## The Sauerbrey law for a thin film on a quartz crystal

A film deposited on one face of a thickness-shear resonator adds mass where the face moves and thereby lowers the resonance frequency. The law derived here states that, to first order in the areal mass $m$ of the film,

$$
\Delta f=-\frac{2f_q^2}{\sqrt{\rho_q\mu_q}}\,m ,
$$

where $f_q$ is the fundamental frequency of the bare crystal, $\rho_q$ its density and $\mu_q$ its shear stiffness. No elastic constant of the film appears. The derivation gives the film a finite stiffness from the start, so that this independence is a result and not a premise.

### Premises and conventions

1. The crystal is a plate of uniform thickness $h_q$ that fills $0<z<h_q$. The film has uniform thickness $h_f$, fills $h_q<z<h_q+h_f$ and covers the whole face. Its density is $\rho_f$, so $m=\rho_f h_f$.
2. The displacement is parallel to the faces, has one fixed direction, and depends on $z$ and time alone: $u(z,t)=u(z)\cos\omega t$, with $\omega=2\pi f$.
3. Both layers are linear and lossless. The shear stress is $\sigma=\mu\,\partial u/\partial z$, with $\mu=\mu_q$ in the plate and $\mu=\mu_f$ in the film. Piezoelectric coupling does not enter separately; $\mu_q$ is a constant stiffness.
4. The film adheres without slip. The two outer faces are free of traction.
5. $\Delta f=f-f_q$ is the loaded frequency minus the bare one, so a lowering is negative.

The shear-wave speeds and acoustic impedances are

$$
v_j=\sqrt{\mu_j/\rho_j},\qquad Z_j=\rho_j v_j=\sqrt{\rho_j\mu_j},\qquad j=q,f .
$$

### The bare plate

Newton's second law for a slice of the plate reads $\rho_q\,\partial^2u/\partial t^2=\partial\sigma/\partial z$. With the harmonic time dependence it becomes

$$
\mu_q u''=-\rho_q\omega^2u ,\qquad\text{or}\qquad u''=-k_q^2u,\quad k_q=\omega/v_q .
$$

The free face at $z=0$ requires $u'(0)=0$, which leaves $u=A\cos k_qz$. The free face at $z=h_q$ requires $\sin k_qh_q=0$. The lowest nonzero solution is $k_qh_q=\pi$, and hence

$$
f_q=\frac{v_q}{2h_q}. \tag{1}
$$

Both faces are then antinodes of the displacement, since $|\cos k_qz|=1$ at $z=0$ and at $z=h_q$.

### The loaded plate

The same equation of motion holds in each layer with its own constants. The solutions that satisfy the two free-face conditions are

$$
u_q=A\cos k_qz,\qquad u_f=B\cos\!\big[k_f(h_q+h_f-z)\big],\qquad k_f=\omega/v_f .
$$

Define the phases $\alpha=k_qh_q$ and $\beta=k_fh_f$. Continuity of displacement at $z=h_q$ gives

$$
A\cos\alpha=B\cos\beta . \tag{2}
$$

Continuity of shear stress gives $-\mu_qk_qA\sin\alpha=\mu_fk_fB\sin\beta$. Because $\mu_jk_j=\omega\mu_j/v_j=\omega Z_j$, this is

$$
-Z_qA\sin\alpha=Z_fB\sin\beta . \tag{3}
$$

Equations (2) and (3) are linear and homogeneous in $A$ and $B$. A nonzero solution exists when their determinant vanishes:

$$
Z_q\sin\alpha\cos\beta+Z_f\cos\alpha\sin\beta=0 . \tag{4}
$$

### Which root is the loaded fundamental

Equation (4) has many roots, and the one that belongs to the fundamental must be identified. By (1), $\alpha=\pi f/f_q$. Suppose the film is thin enough that $\beta<\pi/2$ for every frequency up to $f_q$.

- For $0<\alpha<\pi/2$, both terms of (4) are positive, so there is no root.
- For $\alpha=\pi/2$, the left side equals $Z_q\cos\beta>0$, so there is no root.
- For $\pi/2<\alpha\le\pi$, neither cosine vanishes. Division by $\cos\alpha\cos\beta$ gives

$$
Z_q\tan\alpha+Z_f\tan\beta=0 . \tag{5}
$$

On this last interval both tangents increase strictly with $f$. The left side of (5) rises continuously from $-\infty$ to the positive value $Z_f\tan\beta$ reached at $\alpha=\pi$. It therefore vanishes once, at a frequency between $f_q/2$ and $f_q$. This root is the lowest nonzero resonance of the loaded plate, and it lies below $f_q$.

### The film as an inertial load

The content of (5) becomes plain from the momentum balance of the film. The plate exerts the traction $-\sigma(h_q)$ on the lower face of the film, and the upper face is free. The traction equals the rate of change of the film's momentum per area, whose amplitude is $-\omega^2\int\rho_fu_f\,dz$. Thus

$$
\sigma(h_q)=\omega^2\int_{h_q}^{h_q+h_f}\rho_fu_f\,dz
=\omega^2\rho_fB\,\frac{\sin\beta}{k_f}
=\omega^2\,m\,\frac{\tan\beta}{\beta}\,u(h_q), \tag{6}
$$

where the last step uses $m=\rho_fh_f$, $\beta=k_fh_f$ and $u(h_q)=B\cos\beta$.

The plate feels an effective areal mass $m\tan\beta/\beta$. A rigid film is the limit $\mu_f\to\infty$ at fixed $m$. Then $\beta\to0$, the whole film moves with the interface, and the effective mass is $m$. A film of finite stiffness reaches the same value when its thickness tends to zero, because $\beta$ is proportional to $h_f$. The film stiffness thus drops out of the leading inertial load in either limit.

### Dimensionless form

Introduce the relative frequency shift, the mass ratio and the impedance ratio,

$$
x=\frac{\Delta f}{f_q},\qquad \eta=\frac{m}{\rho_qh_q},\qquad r=\frac{Z_q}{Z_f}.
$$

With $h_q=v_q/(2f_q)$ from (1), the mass ratio becomes

$$
\eta=\frac{2f_qm}{\rho_qv_q}=\frac{2f_qm}{Z_q}. \tag{7}
$$

The plate phase is $\alpha=\pi(1+x)$, so $\tan\alpha=\tan\pi x$. The film phase is

$$
\beta=\frac{2\pi fh_f}{v_f}=\frac{2\pi fm}{\rho_fv_f}=\frac{2\pi f_q(1+x)m}{Z_f}=\pi r\eta(1+x).
$$

The thinness condition used above is therefore $r\eta<1/2$. Division of (5) by $Z_q$ gives

$$
\tan\pi x+\frac1r\tan\!\big[\pi r\eta(1+x)\big]=0 . \tag{8}
$$

### Expansion in the film mass

Keep the materials fixed, so that $r$ is constant, and let $\eta$ tend to zero. Call the left side of (8) $F(x,\eta)$. It is analytic near the origin, $F(0,0)=0$, and $\partial F/\partial x=\pi\neq0$ there. By the implicit function theorem, (8) defines one analytic function $x(\eta)$ near the origin, with $x(0)=0$. A power series in $\eta$ is therefore justified.

Since $x$ is of order $\eta$, the expansion $\tan y=y+y^3/3+O(y^5)$ turns (8), after division by $\pi$, into

$$
x=-\eta(1+x)-\frac{\pi^2}{3}\left(r^2\eta^3+x^3\right)+O(\eta^4). \tag{9}
$$

Successive substitution solves this equation order by order.

**First order.** On the right, $x$ may be replaced by zero, which gives

$$
x=-\eta+O(\eta^2).
$$

The branch is negative for small positive $\eta$ and tends to zero, so it is the root identified as the loaded fundamental.

**Second order.** Inserting $x=-\eta$ in the factor $1+x$ gives

$$
x=-\eta+\eta^2+O(\eta^3).
$$

**Third order.** The factor $1+x$ is now $1-\eta+\eta^2$, and $x^3=-\eta^3+O(\eta^4)$. Hence

$$
x=-\eta+\eta^2-\left[1+\frac{\pi^2}{3}(r^2-1)\right]\eta^3+O(\eta^4). \tag{10}
$$

### The law and the place of the film stiffness

The first-order term of (10), with $\eta$ from (7), yields

$$
\boxed{\;\Delta f=-f_q\eta=-\frac{2f_q^2\,m}{\sqrt{\rho_q\mu_q}}\;} \tag{11}
$$

This is the Sauerbrey law. One factor $f_q$ converts the relative shift into a frequency. The other comes from the plate thickness, which is inversely proportional to $f_q$.

The film stiffness enters (10) through

$$
r^2=\frac{\rho_q\mu_q}{\rho_f\mu_f},
$$

and $r$ first appears in the third-order term. At fixed areal mass, the frequency is therefore independent of the film's density and stiffness through second order in $\eta$.

The first two orders agree with those of $x=-\eta/(1+\eta)$, so that

$$
\frac1f=\frac{1+\eta}{f_q}+O(\eta^3).
$$

Through second order, the oscillation period grows linearly with the deposited mass. When $Z_f=Z_q$, equation (8) is satisfied by $x=-\eta/(1+\eta)$ without an expansion, because the two tangents then have opposite arguments. The remainder in the period vanishes in this matched case.

The mass ratio $\eta$ is varied in the figure, which compares the relative lowering $-\Delta f/f_q$ from the Sauerbrey law with the root of (8) at fixed impedance ratios $r=1$ and $r=3$. The three curves merge for small $\eta$. Toward the heaviest films shown, the matched case falls below the straight line of the law, while the case $r=3$ rises above it.

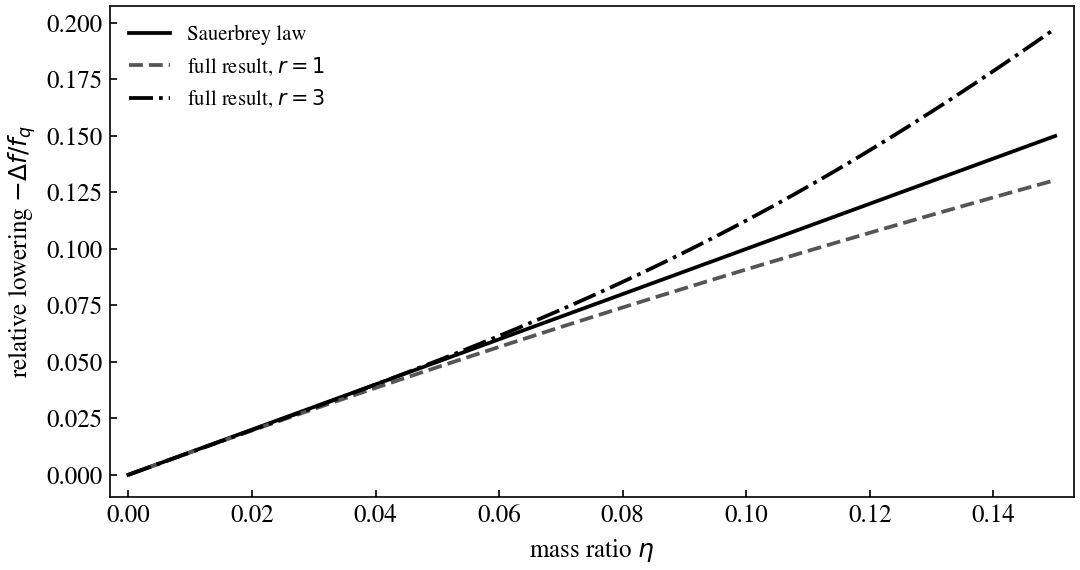

For deposition monitoring, (11) is solved for the mass and differentiated in time at fixed crystal constants:

$$
m=-\frac{\sqrt{\rho_q\mu_q}}{2f_q^2}\,\Delta f,\qquad
\frac{dm}{dt}=-\frac{\sqrt{\rho_q\mu_q}}{2f_q^2}\,\frac{df}{dt}. \tag{12}
$$

If the film density is known, the thickness follows as $h_f=m/\rho_f$. The density is needed for this conversion, although the mass itself follows from (12) without it.

### The shear stiffness of a cubic film

To evaluate the third-order term for a crystalline film, $\mu_f$ must be expressed through the cubic constants $C_{11}$, $C_{12}$ and $C_{44}$. Let $\mathbf n$ be the film normal in the cubic axes, and let a prime denote the derivative along $\mathbf n$. The strain is $e_{ij}=(n_iu_j'+n_ju_i')/2$. Cubic elasticity gives $\sigma_{11}=C_{11}e_{11}+C_{12}(e_{22}+e_{33})$ and $\sigma_{12}=2C_{44}e_{12}$, with the other components obtained by permutation of the axes. The traction is $t_i=\sum_j\sigma_{ij}n_j$.

For a (001) film, $\mathbf n=(0,0,1)$ and $u_3=0$. The traction is $t_1=C_{44}u_1'$, $t_2=C_{44}u_2'$, $t_3=0$. It is parallel to $\mathbf u'$, as premise 3 requires, and

$$
\mu_{001}=C_{44}.
$$

For a (111) film, $\mathbf n=(1,1,1)/\sqrt3$, and the first component is

$$
t_1=\frac13\left[C_{11}u_1'+C_{12}(u_2'+u_3')+C_{44}(2u_1'+u_2'+u_3')\right].
$$

A displacement in the film plane obeys $u_1+u_2+u_3=0$, so $u_2'+u_3'=-u_1'$. Then $t_1=\tfrac13(C_{11}-C_{12}+C_{44})u_1'$. The other components follow by permutation, and

$$
\mu_{111}=\frac{C_{11}-C_{12}+C_{44}}{3}. \tag{13}
$$

Neither stiffness depends on the direction of shear within the film plane. For equal areal masses, the third-order term of (10) separates the two orientations by

$$
f_{001}-f_{111}=\frac{\pi^2}{3}\,f_q\eta^3\left(r_{111}^2-r_{001}^2\right)+O(\eta^4). \tag{14}
$$

### Numerical illustration: 1 nm of gold on a 5 MHz crystal

The crystal is a model plate with $f_q=$ 5 MHz, an assumed density of 2650 kg/m³ and an assumed shear stiffness of 30 GPa. The gold film is 1 nm thick and has an assumed density of 19000 kg/m³. Its elastic constants are the room-temperature values $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa and $C_{44}=$ 42 GPa compiled by Blaschke. The frequencies below are results of this model.

The areal mass is $m=\rho_fh_f=$ 1.90 × 10⁻⁵ kg/m². Equation (1) gives a plate thickness of 0.336 mm, and the mass ratio is $\eta=$ 2.13 × 10⁻⁵. The Sauerbrey law (11) gives

$$
\Delta f=-\frac{2f_q^2\rho_fh_f}{\sqrt{\rho_q\mu_q}},
$$

which is a lowering by **107 Hz**. By the linearity of (11), a lowering of 1 Hz corresponds to 0.00939 nm of this film.

The elastic constants can now be put back. Equation (13) gives $\mu_{111}=$ 23.8 GPa, against $\mu_{001}=$ 42 GPa. The numerical root of (5) for the (111) film is a lowering by 106.5444 Hz, compared with 106.5467 Hz from the linear law. The second-order term $f_q\eta^2$ is 0.00227 Hz and accounts for this difference to the printed precision. The leading term of (14) separates the (111) and (001) orientations by 1.2 × 10⁻⁸ Hz. In this model, the change of orientation alters the frequency by less than one millionth of the Sauerbrey shift.